The density–potential map of an extended insulator at long wavelength

1. Conventions and statement

The Hohenberg–Kohn theorem states that, for a fixed number of electrons with a fixed interaction, two external potentials that differ by more than a constant cannot have the same ground-state density. Its proof applies the Rayleigh–Ritz principle to each of the two Hamiltonians, and so requires both to have a ground state. A uniform electric field in an infinite crystal has a potential that is unbounded below and does not meet this requirement. We therefore approach the uniform field through a wave of finite wavelength, and follow the density, the polarisation and the energy as the wavelength grows.

We use Hartree atomic units with Gaussian electrostatics, so that the electron has charge −1 and D = E + 4πP. The nuclei are clamped and the temperature is zero. There are N electrons in a periodic box of volume Ω, with a lattice-periodic ground-state density n(r) of mean n̄ = N/Ω. The x axis is a principal axis of the dielectric tensor, and fields and polarisations are x components. P denotes the change of polarisation from the unperturbed crystal: it is the cell-averaged charge per unit area carried through a plane x = constant while the perturbation is switched on.

Let fₖ(r) be a complete set of real lattice-periodic functions of zero cell average, orthonormal under the cell average. The potential energy of an electron is perturbed by

δv(r) = (E₀/q) sin qx + Σₖ uₖ fₖ(r) cos qx.   (1)

The first term is the potential energy of a charge −1 in the applied field E₀ cos qx. The second is a lattice-periodic potential with the same envelope, whose amplitudes uₖ are at our disposal. The wave number q is compatible with the box, and 2q is smaller than every nonzero reciprocal-lattice vector. Densities and polarisations are taken to first order in δv and energies to second order. This expansion is made first, then Ω → ∞, then q → 0. Vectors and matrices with the index k are handled as finite ones; for the complete set we assume that the sums converge.

Lattice periodicity restricts the first-order response to the wave vectors ±q + G, with G a reciprocal-lattice vector. We write the part in phase with (1) as

δn(r) = ν sin qx + Σₖ ηₖ fₖ(r) cos qx,   P(x) = P₀ cos qx.   (2)

The remaining parts, sin qx in P and fₖ sin qx in δn, have coefficients that are odd in q, because (1) is even in q. We assume that the response is continuous through q = 0, so these coefficients vanish in the limit. The cell-averaged induced charge density is −ν sin qx, and charge conservation equates it to −dP/dx. Hence

ν = −qP₀.   (3)

The result has two parts. First, for u = 0 define the macroscopic density response by ν = χ(q)E₀/q, and let W be the change of energy per volume, averaged over the box. With ε the dielectric constant at clamped nuclei, as q → 0,

χ(q) → −(q²/4π)(1 − 1/ε),   ν → −(qE₀/4π)(1 − 1/ε),   (4)

P₀ → (1 − 1/ε)E₀/4π,   W → −(1 − 1/ε)E₀²/16π.   (5)

The cell-averaged density change vanishes in proportion to q, while the polarisation and the energy density stay finite.

Second, the amplitudes ηₖ, which describe the rearrangement of density inside a cell, need not vanish with q, but u can be chosen to cancel them. For that choice the expressions for ν, P₀ and W hold with ε replaced by a constant ε′, where 1 < ε′ ≤ ε. The whole density change then vanishes as q → 0, and P₀ and W still do not. The periodic density alone does not fix the state of the insulator.

2. First derivation: perturbation theory and the sum rule

We begin by separating from the electron–electron interaction its two Fourier components at ±q, which have the strength 4π/q². We take as a premise that for Ω → ∞ this one pair of terms acts through its mean field. By Poisson's equation, the density ν sin qx produces the potential energy

(4πν/q²) sin qx = −(4πP₀/q) sin qx,

where (3) has been used. Added to the first term of (1), it gives (E/q) sin qx, with the macroscopic field amplitude

E = E₀ − 4πP₀.   (6)

Call the rest of the unperturbed Hamiltonian H̄. It contains the kinetic energy, the potential of the nuclei and all other components of the interaction. We assume that H̄ has a nondegenerate ground state |0⟩ with density n(r), and that its excited states |m⟩ have excitation energies ωₘ ≥ Δ > 0, with Δ independent of Ω and q. This gap is the definition of an insulator in the present route.

The perturbation acting on H̄ is

V = EA + Σₖ uₖBₖ,   A = Σᵢ (sin qxᵢ)/q,   Bₖ = Σᵢ fₖ(rᵢ) cos qxᵢ,

with i running over the electrons. Since sin² qx and cos² qx average to 1/2, equations (2) and (3) give

δ⟨A⟩ = Ων/2q = −ΩP₀/2,   δ⟨Bₖ⟩ = Ωηₖ/2.   (7)

For two Hermitian operators define the symmetric form

(X, Y) = (4/Ω) Σₘ Re[⟨0|X|m⟩⟨m|Y|0⟩]/ωₘ,   (8)

where the sum runs over excited states. The first-order change of the ground state is −Σₘ |m⟩⟨m|V|0⟩/ωₘ, so that δ⟨X⟩ = −(Ω/2)(X, V). Introduce α = (A, A), gₖ = (A, Bₖ) and Sₖₗ = (Bₖ, Bₗ). Comparison with (7) yields

P₀ = αE + g·u,   η = −gE − Su.   (9)

The operator A contains the factor 1/q, and we must show that the coefficients in (9) stay bounded nevertheless. For any X = Σᵢ φ(rᵢ), all potential terms of H̄ commute with X, and the kinetic energy gives

[X, [H̄, X]] = Σᵢ |∇φ(rᵢ)|².

The ground-state expectation value of this identity is the f-sum rule,

Σₘ ωₘ |⟨m|X|0⟩|² = (1/2) ∫ n |∇φ|² d³r.

Because 1/ωₘ ≤ ωₘ/Δ², it follows that

(X, X) ≤ (2/ΩΔ²) ∫ n |∇φ|² d³r.   (10)

For A the gradient of φ has the magnitude |cos qx|, and ∫ n cos² qx d³r = N/2. Thus

α ≤ n̄/Δ²

for every q. The gradient of fₖ cos qx also stays bounded as q → 0, so (10) bounds Sₖₖ, and the Cauchy–Schwarz inequality gₖ² ≤ αSₖₖ bounds gₖ. By (8), the matrix formed from α, g and S is positive semidefinite. We assume that it tends to a positive definite limit as q → 0, and from here on the symbols denote the limiting values.

The energy follows from the Hellmann–Feynman theorem. Multiply δv by a parameter λ running from 0 to 1. The derivative of the total energy with respect to λ is ∫ δv (n + λδn) d³r. The term with n vanishes, since δv has no component at a reciprocal-lattice vector. Integrating over λ and inserting (1) to (3), we obtain

W = (1/2) ∫ δv δn d³r/Ω = (−E₀P₀ + u·η)/4.   (11)

Now set u = 0. Equations (6) and (9) give P₀ = α(E₀ − 4πP₀). The dielectric constant, the ratio of E + 4πP₀ to E, is ε = 1 + 4πα, and therefore

E = E₀/ε,   P₀ = αE₀/ε = (1 − 1/ε)E₀/4π.

Equation (3) then gives ν = −(qE₀/4π)(1 − 1/ε), and division by E₀/q gives χ(q). Equation (11) gives W = −E₀P₀/4 = −(1 − 1/ε)E₀²/16π. This establishes (4) and (5). The density change within a cell is η = −gE₀/ε, which is finite unless g = 0.

To cancel it, choose u = −S⁻¹gE. Then (9) becomes

η = 0,   P₀ = α′E,   α′ = α − g·S⁻¹g.   (12)

The number α′ is the value of the positive definite form (8) on the combination A − Σₖ (S⁻¹g)ₖBₖ, so α′ > 0. Since S⁻¹ is positive definite, α′ ≤ α. With ε′ = 1 + 4πα′, equation (6) gives E = E₀/ε′ and P₀ = (1 − 1/ε′)E₀/4π. The term u·η in (11) vanishes, so W = −(1 − 1/ε′)E₀²/16π. The density change that remains is −qP₀ sin qx, which tends to zero. This establishes the second part.

3. Second derivation: constrained minimisation of the energy

The second route uses no excited states. Consider the lattice-periodic insulating states that are continuously connected with the ground state. Label each by its polarisation change P and by the amplitudes ηₖ of its density change Σₖ ηₖfₖ(r). Let U(P, η) be the least energy per volume among the states with given labels, measured from the ground state and with the energy of the macroscopic electric field left out. We assume that U has a second-order expansion about its minimum,

U(P, η) = (1/2)κP² + P b·η + (1/2)η·Cη,   (13)

and that this quadratic form is positive definite. This stiffness is the definition of an insulator in the present route.

The coefficient κ measures the cost of changing the polarisation at fixed density. If no such change were possible at finite cost, κ would be infinite. We show that it is finite by constructing trial states.

Suppose that n(r) is smooth and bounded away from zero, and define the periodic vector field

ξ(r) = −x̂/n(r),

with x̂ the unit vector along x. Carry every electron coordinate along this field, with λ as the parameter of the flow, and transport the wave function from the ground state according to

∂Ψ/∂λ = −Σᵢ [ξ(rᵢ)·∇ᵢ + (1/2)(∇·ξ)(rᵢ)] Ψ.   (14)

The operator on the right is anti-Hermitian, symmetric in the electrons and lattice-periodic. It therefore preserves the norm, the antisymmetry and the periodicity. Multiplying (14) by Ψ*, adding the complex conjugate and integrating over all coordinates but one, we find that the density ρ of the transported state obeys

∂ρ/∂λ + ∇·(ρξ) = 0.

Since nξ = −x̂ has no divergence, the solution is ρ = n for every λ. The particle flux −x̂ is a charge flux +x̂, so the transported state has P = λ and η = 0. It has the density of the ground state and a different polarisation.

Its electron–nuclear and Hartree energies are those of the ground state, since they depend on the density alone. Its kinetic energy changes through derivatives of the coordinate map, which are bounded periodic functions. The first two λ derivatives of the Coulomb repulsion of a pair of electrons are bounded by a constant times that repulsion, because ξ is smooth and periodic. Assume that the kinetic energy per volume is finite and that the Coulomb integral of the exchange–correlation hole converges absolutely. The energy per volume of the trial state then has a finite second derivative K at λ = 0, and its first derivative vanishes because the ground state is stationary. As U(λ, 0) cannot exceed the trial energy,

κ ≤ K < ∞.   (15)

Next let P and η vary slowly with x. We assume that, apart from the macroscopic field, the energy is local: its density is U(P(x), η(x)) plus terms containing gradients, which carry at least one factor q and drop out in the limit. A uniform part of P does not couple to (1), so we take P to have zero mean. Gauss's law then gives the induced field −4πP, with the energy density 2πP².

The cell-averaged density change is dP/dx. An integration by parts turns its coupling to the first term of (1) into

∫ (E₀/q) sin qx (dP/dx) d³r = −∫ E₀ cos qx P d³r.

The second term of (1) couples to η through the orthonormality of the fₖ. The energy per volume to be minimised is therefore the box average

W = ⟨U(P, η) + 2πP² − E₀P cos qx + u·η cos qx⟩.   (16)

This is a positive definite quadratic form plus linear terms, so its stationary point is its minimum. Variation of P(x) and η(x) gives

(κ + 4π)P + b·η = E₀ cos qx,   bP + Cη = −u cos qx.   (17)

For u = 0 the second equation gives η = −C⁻¹bP. Inserting this in the first, we find

P = E₀ cos qx/(κᵣ + 4π),   κᵣ = κ − b·C⁻¹b,

where 0 < κᵣ ≤ κ by the positive definiteness of (13). The macroscopic field is E₀ cos qx − 4πP = κᵣP. The ratio of displacement to field is thus ε = 1 + 4π/κᵣ, which is equivalent to

1/(κᵣ + 4π) = (1 − 1/ε)/4π.

Hence P₀ = (1 − 1/ε)E₀/4π. The density change dP/dx is −(qE₀/4π)(1 − 1/ε) sin qx, and its ratio to (E₀/q) sin qx is the χ(q) of (4). At the minimum, the quadratic terms of (16) equal minus one half of the linear terms, so

W = −(1/2)E₀P₀⟨cos² qx⟩ = −(1 − 1/ε)E₀²/16π.

This establishes (4) and (5) a second time.

For the second part we require η = 0 in (17). The two equations are satisfied by

P = E₀ cos qx/(κ + 4π),   u = −bE₀/(κ + 4π).

These are the previous expressions with κ in place of κᵣ, so the formulas for ν, P₀ and W hold with ε′ = 1 + 4π/κ. The inequality κᵣ ≤ κ gives ε′ ≤ ε, and (15) gives ε′ ≥ 1 + 4π/K > 1.

4. What each route assumes

Both routes assume clamped nuclei, zero temperature, a lattice-periodic ground state, a field along a principal axis and convergence of the sums over k. Both take the expansion in E₀ before the limit q → 0. The amplitude E₀/q of the potential grows without bound in that limit, so (4) and (5) are statements about the coefficients of the expansion. Both treat the macroscopic Coulomb field as a classical field, separately from the rest of the interaction.

The first route assumes a nondegenerate ground state of H̄ and a gap that persists as Ω → ∞ and q → 0. From the gap and the sum rule it derives that ε is finite, with ε ≤ 1 + 4πn̄/Δ². It assumes that the response matrix has a positive definite limit, and the inequality ε′ > 1 rests on that premise.

The second route makes no statement about the spectrum. It assumes that the energy is a local function of P and η with a positive definite quadratic expansion, and the finiteness of ε rests on that premise. It derives ε′ > 1 from the trial states (14), given a smooth density bounded away from zero, a finite kinetic energy per volume and an absolutely convergent Coulomb integral of the hole. Each route thus derives one of the two inequalities, ε < ∞ and ε′ > 1, that the other assumes.

The coefficients of the two routes are related by inversion. In terms of the amplitudes in (2) and the field (6), equations (17) read

E = κP₀ + b·η,   −u = bP₀ + Cη.   (18)

This is the inverse of the linear map (9), so α = 1/κᵣ, α′ = 1/κ and b = S⁻¹g/α′.

Equation (18) also shows which variables fix the state. At any q > 0 the density determines P₀ = −ν/q, and with it E and u, in agreement with the Hohenberg–Kohn theorem. The division by q makes this inverse map unbounded. In the limit, at any fixed point r, the perturbation (1) with the compensating choice of u tends to E₀x + Σₖ uₖfₖ(r), while δn tends to zero. A whole family of potentials, labelled by E₀, then shares one periodic density. When P₀ is given together with η, equation (18) returns E and u uniquely: at linear order the periodic density and the polarisation together determine the periodic potential and the field.

5. A BaTiO₃ capacitor under short and open circuit

Take a model of tetragonal BaTiO₃ with clamped nuclei and with the c axis along x. The compiled lattice constants are a = 3.994 Å and c = 4.034 Å (Wikipedia). We assume that the compiled mean high-frequency dielectric constant, 5.75 (He, 2017), serves as ε along this axis, so the numbers below belong to this model. In SI units, with e the elementary charge and ε₀ the vacuum permittivity, equations (3) and (5) read

|ν| = qP₀/e,   P₀ = ε₀(1 − 1/ε)E₀,   W = −ε₀(1 − 1/ε)E₀²/4.

For E₀ = 10⁷ V/m and u = 0, these limiting formulas give P₀ = 7.31 × 10⁻⁵ C/m² and W = −183 J/m³ at every wavelength. The amplitude of the potential energy and the amplitude of the density change, counted in electrons per cell of volume a²c, vary in opposite directions:

2π/q (nm)   |   eE₀/q (eV)   |   |ν|a²c
10   |   0.0159   |   1.85 × 10⁻⁵
100   |   0.159   |   1.85 × 10⁻⁶
1000   |   1.59   |   1.85 × 10⁻⁷

A capacitor realises the conditions at a crest of the wave. Place a slab of thickness d = 100 nm between two identical ideal plates that touch its faces, and treat its interior as bulk crystal. Under short circuit the interior field vanishes, and the charge on the plates compensates whatever spontaneous polarisation the crystal has. This is the unperturbed state.

Under open circuit the plate charge is fixed instead. Let it differ from its short-circuit value by ±Δσ per area, with Δσ = ε₀E₀ = 8.85 × 10⁻⁵ C/m². This excess charge applies a uniform field E₀, so the local relations of Section 3 hold with cos qx replaced by 1. The interior field is E₀/ε = 1.74 × 10⁶ V/m, and the voltage is 0.174 V. The polarisation differs from its short-circuit value by P₀.

The work per volume needed to move the excess charge is ε₀E₀²/2ε. Subtracting the energy density ε₀E₀²/2 of the applied field leaves −ε₀(1 − 1/ε)E₀²/2 = −366 J/m³. This is twice the value of W, since cos² qx is here replaced by 1 instead of its average 1/2.

Because the polarisation is uniform, the cell-averaged density in the interior is the same under both circuit conditions. The induced charge lies on the two faces and amounts to P₀a²/e = 7.28 × 10⁻⁵ electrons per surface cell on each. Divided among the d/c cells across the slab, this is 2.94 × 10⁻⁷ electrons per cell, a number that falls as 1/d just as ν falls with q.

Finally, add the compensating periodic potential to the open-circuited slab. With an assumed ratio α′/α = 0.5, the model has ε′ = 3.38 and a polarisation change of 6.23 × 10⁻⁵ C/m². The interior density now agrees with that of the short-circuited slab at every point of the cell, to first order in E₀. The two interiors differ in polarisation, field and energy, and the change of density that distinguishes them lies at the faces, outside the periodic bulk.

The plot below shows how this result depends on the assumed ratio α′/α: it gives the polarisation change P₀/ε₀E₀ = 1 − 1/ε′ and the interior field E/E₀ = 1/ε′ of the compensated slab, with ε held at 5.75. The polarisation change would vanish only for α′ → 0, a case that the bound (15) excludes, and at α′ = α both curves reach their values for u = 0. At the assumed ratio of 0.5, the slab keeps 85% of the polarisation change it has for u = 0, although its interior density is that of the unperturbed crystal.

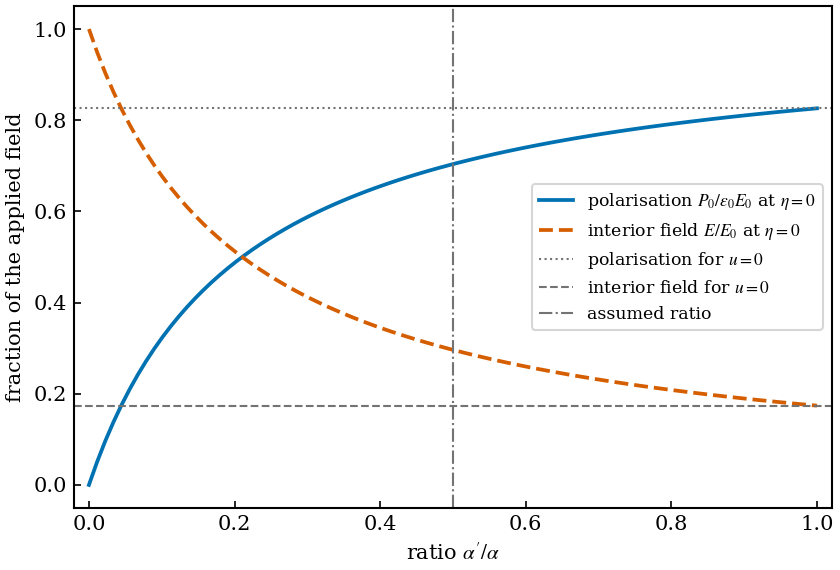

